# How to read an integral on a logarithmic axis

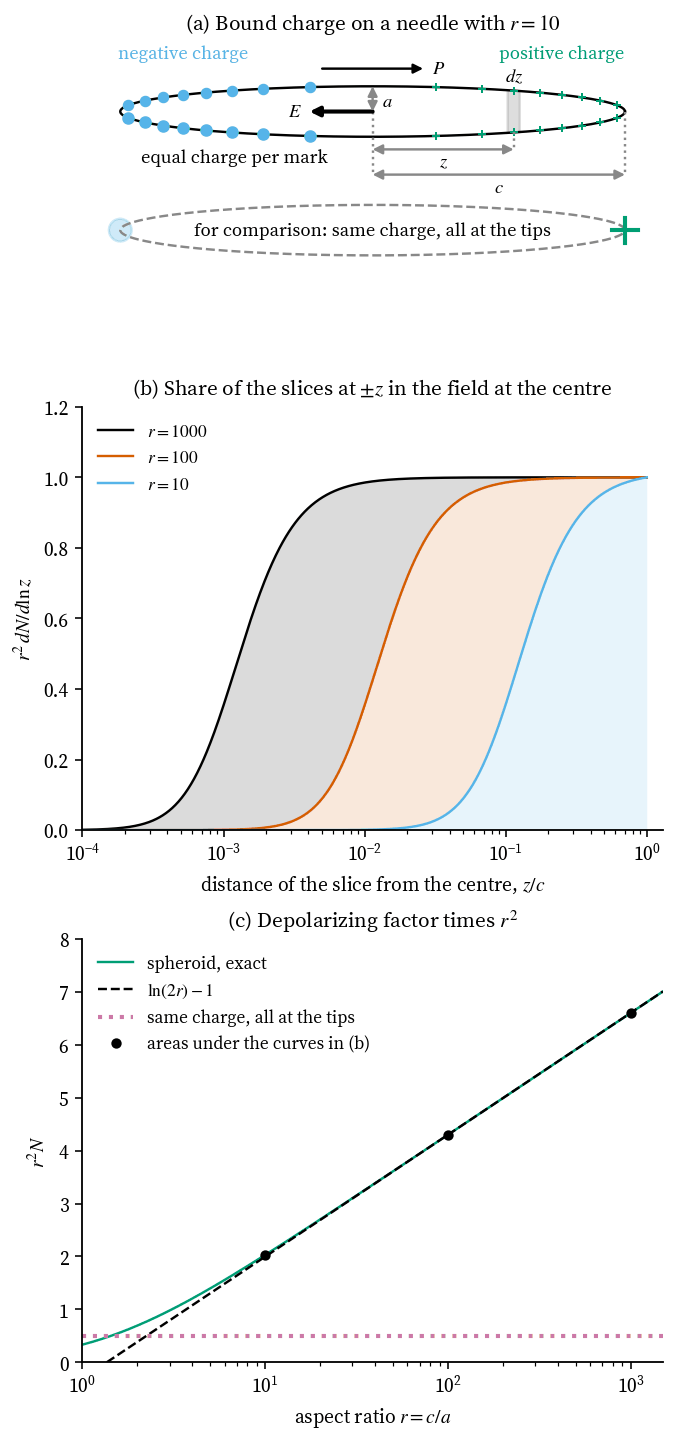

A logarithm in a formula often comes from an integral in which every decade of distance counts equally. A plot like panel (b) lets you see this happen. The example is an ideal needle: a spheroid of half-length $c$ and half-width $a$, with fixed uniform polarization $P$, no free charge and no other polarizable background. Its bound charge produces an opposing field $E=NP/\varepsilon_0$, which defines the depolarizing factor $N$. The field is uniform inside, so calculating it at the centre is enough.

## 1. Check what an area means

The horizontal axis in (b) is logarithmic, and the height is a contribution *per unit of $\ln z$*. Areas therefore add up to the integral, here $r^2N$ with $r=c/a$. A strip of height 1 and one decade wide has area $\ln 10\approx2.3$, not 1.

The shading is nested: the area under the black curve includes the grey, orange and blue regions.

## 2. Explain the plateau

Follow the black curve to the right until it becomes flat. There, two powers of distance have combined:

- A slice of thickness $dz$ carries charge proportional to $z\,dz$.
- Far from the centre compared with its radius, it acts with a strength proportional to $1/z^2$.

The product is $dz/z=d\ln z$, so equal ratios of distance contribute equally.

Now compare this with the charge marks in (a), which crowd towards the ends. The charge between the centre and $z$ grows as $z^2$, so only 1% of it lies within $z/c=0.1$. For $r=1000$, the area to the right of $0.1$ is one full decade, about 2.3. Take the total from the rightmost dot in (c) and subtract. Nearly two thirds of the field comes from that 1% of the charge.

## 3. Find what ends the plateau

On the right, the needle itself ends at $z=c$. On the left, the curves fall because slices closer than about $a$ surround the centre like rings: their pushes are mostly sideways and cancel around the ring.

Test this with the orange curve. It reaches half height near $z/c=0.013$. Since $a/c=0.01$ for this needle, that is $z\approx1.3a$. The other two curves give the same multiple of their own $a$.

## 4. Replace the curve by a rectangle

Exchange the smooth rise for a vertical edge at half height. For the orange curve, the rectangle has area

$$\ln\frac{1}{0.013}\approx4.3 .$$

Compare this with the dot at $r=100$ in (c). Then repeat the estimate for the black curve.

More generally, put the edge at $z=ka$, with $k$ chosen so that the rectangle has exactly the right area for a long needle. The area is then

$$r^2N\simeq\ln\frac{c}{ka}=\ln\frac{r}{k}.$$

This vanishes at $r=k$. You can therefore read $k$ where the dashed line in (c) meets the horizontal axis. It lies within about a tenth of the 1.3 found from half height. The constant in $\ln(2r)-1$ now has a picture: it records where the inner edge of the plateau effectively lies.

## 5. Turn a shift into a slope

Make the needle ten times more slender. In (b), the rising edge moves one decade to the left and uncovers another strip of area 2.3. In (c), the same strip appears as the step in height from one dot to the next. The line is straight because each new strip has almost the same area.

The dotted line shows what happens without this spread of distances. With all the charge at the tips, there is only one distance, $c$, and $r^2N$ stays constant. The logarithm belongs to the distribution of the charge, not to its total amount.

## 6. Undo the scaling

The rising line in (c) does not describe a rising field, because $N$ has been multiplied by $r^2$. From $r=10$ to $r=1000$, the plotted value grows about 3.3 times while $r^2$ grows $10^4$ times. At fixed $P$, the field therefore falls by a factor of about 3000.

For another figure of this type, use the same order: plateau height for the factor before the logarithm, plateau ends for its argument, and the shapes of the edges for the added constant.